Dear colleague,

You sweep the control gate of a floating-gate cell and read a swing in millivolts per decade of drain current. The seven problems below build that swing from the charges in the cell.

**Conventions.** The cell is an n-channel transistor on a uniformly doped p-type body. Source and body sit at zero potential, and the drain voltage is fixed during the sweep. The band bending $\psi$ at the silicon surface is positive in depletion and has one value over the whole channel area $A$. Capacitances are totals for one cell, in farads:

- $C_{PP}$ joins control gate and floating gate;
- $C_{ox}$ joins floating gate and silicon surface through the tunnel oxide;
- $C_p$ joins floating gate and all electrodes held at fixed potential;
- $C_d$ is the differential depletion capacitance of the channel area.

The elementary charge is $q>0$. Oxide charge and interface traps are left out, and the floating gate neither gains nor loses charge during a sweep.

## Problem 1. The depletion capacitance

The body has acceptor density $N$ and permittivity $\varepsilon_s$. Assume that holes are absent from the surface down to a depth $W$, that the silicon is neutral below, and that electrons contribute no space charge. Find $C_d$ at band bending $\psi$.

**Solution.** Let $x$ run from the surface into the silicon. The space charge density is $-qN$, so Gauss's law reads $dE/dx=-qN/\varepsilon_s$. With $E(W)=0$,

$$E(x)=\frac{qN}{\varepsilon_s}(W-x).$$

The band bending is the integral of this field:

$$\psi=\int_0^W E\,dx=\frac{qNW^2}{2\varepsilon_s},\qquad W=\sqrt{\frac{2\varepsilon_s\psi}{qN}} .$$

Integrating from depth $x$ to $W$ instead gives the local potential, which Problem 6 will need:

$$\phi(x)=\psi\left(1-\frac{x}{W}\right)^2 .$$

The depletion charge has magnitude $Q_d=qNW$ per area. A small increase of $W$ raises $Q_d$ by $qN\,dW$ and $\psi$ by $(qNW/\varepsilon_s)\,dW$. The ratio of the two, times the area, is

$$C_d=A\frac{dQ_d}{d\psi}=\frac{\varepsilon_sA}{W}.$$

Since $W$ grows with $\psi$, $C_d$ falls along the sweep. A swing is a local slope, and the $C_d$ in it belongs to the band bending at which the slope is read.

## Problem 2. The swing with a wire on the floating gate

Suppose first that the floating gate has a contact, so that you set its potential $V_F$ directly. Take the subthreshold current as

$$I=I_0\,e^{q\psi/kT}$$

with constant $I_0$. Find the swing $S_F=dV_F/d\log_{10}I$.

**Solution.** The face of the floating gate above the channel carries the charge $C_{ox}(V_F-V_0-\psi)$, where the constant $V_0$ is the contact potential between gate and body. This charge balances the depletion charge in the silicon:

$$C_{ox}(V_F-V_0-\psi)=AQ_d(\psi).$$

Hence

$$V_F=V_0+\psi+\frac{AQ_d(\psi)}{C_{ox}},\qquad \frac{dV_F}{d\psi}=1+\frac{C_d}{C_{ox}}\equiv m .$$

The current law gives $d\log_{10}I/d\psi=q/(kT\ln10)$. Dividing the two slopes,

$$S_F=S_0\,m,\qquad S_0=\ln(10)\,\frac{kT}{q}.$$

The factor $m$ is the voltage that the gate must supply for each volt of band bending. One volt appears across the silicon, and $C_d/C_{ox}$ volts appear across the tunnel oxide, because the same charge sits on both capacitances.

## Problem 3. The swing from the control gate

Now remove the wire. The floating gate is isolated and holds a total charge $Q$. Find $S=dV_{CG}/d\log_{10}I$ for a sweep of the control-gate voltage $V_{CG}$.

**Solution.** The charge $Q$ is the sum of the charges on the faces of the floating gate. Let $V_p$ be the capacitance-weighted mean potential of the fixed electrodes, with their contact potentials included. Control gate and floating gate are of the same material, so no contact potential stands between them. Then

$$Q=C_{PP}(V_F-V_{CG})+C_p(V_F-V_p)+AQ_d(\psi).$$

The last term is the face above the channel, written with the balance of Problem 2. Solving for the control-gate voltage,

$$V_{CG}=V_F+\frac{C_p(V_F-V_p)+AQ_d(\psi)-Q}{C_{PP}} .$$

Differentiate with respect to $\psi$ at constant $Q$ and $V_p$. The relation between $V_F$ and $\psi$ is still that of Problem 2, since it involves the tunnel oxide and the silicon alone. So $dV_F/d\psi=m$, and

$$\frac{dV_{CG}}{d\psi}=m+\frac{mC_p+C_d}{C_{PP}} .$$

The current law is unchanged as well, which gives the result:

$$\boxed{S=\ln(10)\,\frac{kT}{q}\left[m+\frac{mC_p+C_d}{C_{PP}}\right],\qquad m=1+\frac{C_d}{C_{ox}}}$$

The bracket can be read as a voltage budget. For one volt of band bending the floating gate must rise by $m$ volts. That rise puts a charge $mC_p$ on the parasitic capacitance and a charge $C_d$ on the face above the channel. The isolated gate cannot draw this charge from a wire. It is balanced by an opposite charge on the face towards the control gate, and this costs the extra voltage $(mC_p+C_d)/C_{PP}$.

Two limits follow. For $C_{PP}\to\infty$ at fixed other capacitances, $S\to S_0m$, the swing of the contacted gate. For $C_d\to0$, $S\to S_0(1+C_p/C_{PP})$, so the parasitic capacitance keeps the swing above $S_0$ even when the silicon takes up no charge.

## Problem 4. Which coupling ratio belongs in the swing?

It is tempting to take the swing of the contacted gate and divide it by the coupling ratio

$$\alpha_0=\frac{C_{PP}}{C_{PP}+C_p+C_{ox}} .$$

Show that this overestimates $S$, find the excess, and give the ratio that does belong there.

**Solution.** Start with the meaning of $\alpha_0$. If $\psi$ is held fixed, the face above the channel gains $C_{ox}\,dV_F$, and charge conservation on the floating gate reads

$$C_{PP}(dV_F-dV_{CG})+C_p\,dV_F+C_{ox}\,dV_F=0 .$$

This gives $dV_F/dV_{CG}=\alpha_0$. The ratio therefore describes a surface potential that does not move. In a subthreshold sweep it does move: $d\psi=dV_F/m$. The face above the channel then gains

$$C_d\,d\psi=\frac{C_d}{m}\,dV_F=\frac{C_{ox}C_d}{C_{ox}+C_d}\,dV_F ,$$

which is the charge on $C_{ox}$ and $C_d$ in series. The ratio for the subthreshold sweep is thus

$$\alpha=\frac{C_{PP}}{C_{PP}+C_p+\dfrac{C_{ox}C_d}{C_{ox}+C_d}},\qquad S=\frac{S_F}{\alpha}.$$

Multiplying out $S_0m/\alpha$ returns the boxed formula, because $m$ times the series capacitance is $C_d$.

For the tempting estimate, use $mC_{ox}=C_{ox}+C_d$:

$$\frac{S_F}{\alpha_0}=S_0\left[m+\frac{mC_p+C_{ox}+C_d}{C_{PP}}\right]=S+S_0\frac{C_{ox}}{C_{PP}} .$$

The excess is $S_0C_{ox}/C_{PP}$. It is positive and contains neither the doping nor the parasitic capacitance.

The relation $S=S_F/\alpha$ also tells you what a pair of readings contains. If you measure $S$ on a cell and $S_F$ on a twin whose floating gate is contacted, at the same $\psi$ and with the same capacitances, then

$$\frac{S}{S_F}-1=\frac{1}{C_{PP}}\left(C_p+\frac{C_{ox}C_d}{C_{ox}+C_d}\right).$$

The pair fixes this combination. To obtain $C_{PP}$ from it you need the capacitances in the bracket from elsewhere.

## Problem 5. Does programming change the swing?

Compare a neutral cell with one that stores $n$ extra electrons, so that $Q=-nq$. Define the threshold voltage as the control-gate voltage at a chosen subthreshold current. Find the threshold shift and the change of swing at that current.

**Solution.** With constant $I_0$, a chosen current fixes $\psi$. By Problem 2, $\psi$ fixes $V_F$. The two cells therefore have the same $V_F$ and the same $Q_d$ at threshold, and the expression for $V_{CG}$ in Problem 3 differs between them in the term $-Q/C_{PP}$ alone:

$$\Delta V_T=-\frac{Q}{C_{PP}}=\frac{nq}{C_{PP}} .$$

This shift does not depend on $\psi$. The two transfer curves, plotted as $\log I$ against $V_{CG}$, are parallel, and the swing at a given current is the same.

The comparison must be made at equal current. At equal control-gate voltage the two cells have different $\psi$, hence different $C_d$, and their local swings differ by the formula of Problem 3.

## Problem 6. What the constant prefactor hides

Problem 2 took $I_0$ as constant, and Problem 1 left the electrons out of the space charge. Derive both corrections for a diffusion current with constant diffusion coefficient. Electrons follow Boltzmann statistics and have density $n_B$ in the neutral body.

**Solution.** At the source end the electron density at depth $x$ is $n_Be^{q\phi(x)/kT}$. Set $a=q\psi/kT$ and use the potential of Problem 1. The number of electrons per area in the depletion layer is

$$N_i=n_B\int_0^W e^{a(1-x/W)^2}dx=\frac{n_BW}{\sqrt a}\int_0^{\sqrt a}e^{t^2}dt ,$$

with $t=\sqrt a\,(1-x/W)$. Since $W\propto\sqrt\psi$, the factor $W/\sqrt a$ is constant.

With uniform $\psi$, the areal density at the drain end is $N_i$ times a factor set by the drain voltage. The diffusion current is proportional to the difference of the two densities, hence to $N_i$ at fixed drain voltage. Therefore

$$\frac{d\ln I}{da}=\frac{e^{a}}{2\sqrt a\int_0^{\sqrt a}e^{t^2}dt}\equiv\frac1g ,\qquad g=2\sqrt a\int_0^{\sqrt a}e^{t^2-a}\,dt .$$

A constant prefactor would give $d\ln I/da=1$. The corrected swing is therefore $gS$, with the bracket of Problem 3 untouched, since that bracket came from electrostatics.

To see how $g$ behaves, substitute $t=\sqrt a-y/(2\sqrt a)$:

$$g=\int_0^{2a}e^{-y+y^2/4a}\,dy .$$

On the range of integration $y^2/4a\le y/2$, so the integrand stays below $e^{-y/2}$. By dominated convergence, $g\to1$ as $a\to\infty$. With the electrons left out of the space charge, the ratio of the corrected swing $gS$ to the boxed $S$ thus tends to one for large $q\psi/kT$.

Now the electron charge. To first order, take the electrons in the potential of Problem 1. They add to $C_d$ a capacitance $C_i=qA\,dN_i/d\psi$ at the source end. With $dN_i/da=n_BWe^a/(2a)$ and $a=q\psi/kT$,

$$C_i=\frac{qAn_BW}{2\psi}e^{a},\qquad C_d=\frac{\varepsilon_sA}{W}=\frac{qANW}{2\psi},$$

where the second form of $C_d$ uses $\psi=qNW^2/2\varepsilon_s$. The ratio is

$$\frac{C_i}{C_d}=\frac{n_Be^{q\psi/kT}}{N}.$$

This is the electron density at the surface divided by the acceptor density. The neglect of the electron charge in Problem 1 is justified when this ratio is small.

## Problem 7. A NOR cell at 300 K

Apply the result to a model NOR cell at 300 K with a tunnel oxide of 10 nm. The remaining parameters are assumed:

- relative permittivities 3.9 for the oxide and 11.7 for the silicon;
- a channel area of 100 nm by 200 nm;
- an acceptor density of 5 × 10¹⁷ cm⁻³ and a body electron density of 200 cm⁻³;
- a band bending of 0.8 V at the current where the swing is read;
- an interpoly area of 50000 nm² with an equivalent oxide thickness of 15 nm;
- a parasitic capacitance of 0.2 times $C_{PP}$.

Find the swing, its parts, the error made with $\alpha_0$, and the threshold shift for an assumed store of 1000 electrons. Then find the $C_{PP}$ that would bring the swing to 120 mV per decade with all other capacitances held fixed.

**Solution.** The depletion depth is $W=$ 45.5 nm. The plate formula gives $C_{ox}$ and $C_{PP}$, and Problem 1 gives $C_d$. I state them as elementary charges per volt, $C/q$, which makes electron counting direct:

| Capacitance | $C/q$ in V⁻¹ |
|---|---|
| $C_{ox}$ | 431 |
| $C_d$ | 284 |
| $C_{PP}$ | 718 |
| $C_p$ | 144 |

From these, $m=$ 1.66. The thermal factor is $S_0=$ 59.5 mV per decade. Expanding the bracket of the boxed formula splits the swing into four parts:

| Part | Expression | mV per decade |
|---|---|---|
| thermal | $S_0$ | 59.5 |
| tunnel oxide | $S_0C_d/C_{ox}$ | 39.3 |
| parasitic charge | $S_0mC_p/C_{PP}$ | 19.8 |
| depletion charge | $S_0C_d/C_{PP}$ | 23.6 |
| **sum** | $S$ | **142** |

The first two parts make up the swing of the contacted gate, $S_F=$ 98.8 mV per decade. The last two are the price of the isolated gate.

**A check over a whole decade.** The formula is a local slope, while a reading spans a finite range. With constant $I_0$, a decade of current is a change of $\psi$ by $S_0$. Centre it on the operating point and insert both ends into the full expression for $V_{CG}$ from Problem 3, with $Q_d\propto\sqrt\psi$. The control gate must move by 142 mV. The relative difference from the local slope is 9 × 10⁻⁵.

**The wrong coupling ratio.** Dividing $S_F$ by $\alpha_0$ would give 178 mV per decade. The excess of 35.7 mV per decade is $S_0C_{ox}/C_{PP}$, as Problem 4 requires.

**Stored charge.** The 1000 electrons shift the threshold by $nq/C_{PP}=$ 1.39 V. At equal current the swing remains 142 mV per decade.

**The corrections of Problem 6.** Here $q\psi/kT=$ 30.9 and $g=$ 1.017, which raises the swing to 145 mV per decade. The ratio of electron to depletion capacitance at the source end is 0.011.

**The target.** Solving the boxed formula for the interpoly capacitance,

$$C_{PP}=\frac{mC_p+C_d}{S/S_0-m},$$

which is positive when the target lies above $S_F$. That condition is met here, and the target of 120 mV per decade needs $C_{PP}/q=$ 1470 V⁻¹, or 2.04 times the assumed value. The same change divides the threshold shift per stored electron by this factor. In this model cell, a steeper transfer curve bought through $C_{PP}$ is paid for with a smaller memory window per electron.

$C_{PP}$ varies along the horizontal axis of the plot, while $C_{ox}$, $C_d$ and $C_p$ keep their values from the table and the band bending stays at 0.8 V. The swing $S$ falls towards $S_F$ ever more slowly and meets the target at $C_{PP}/q=$ 1470 V⁻¹. The estimate $S_F/\alpha_0$ lies above it throughout and would ask for a larger $C_{PP}$ to reach the same target.

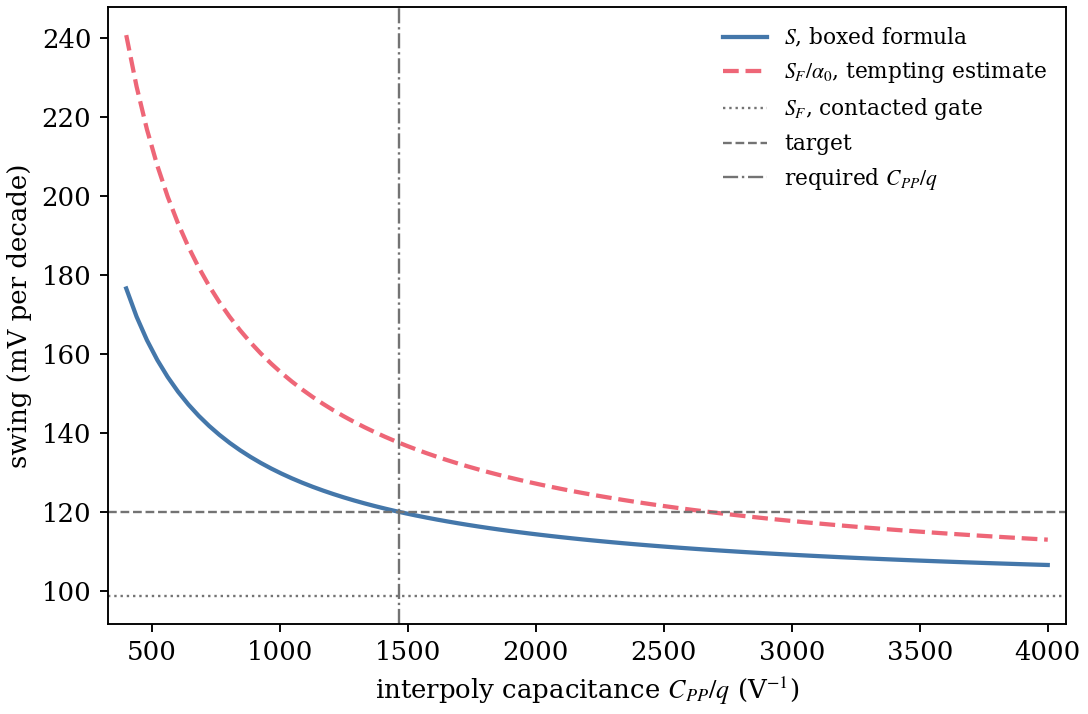

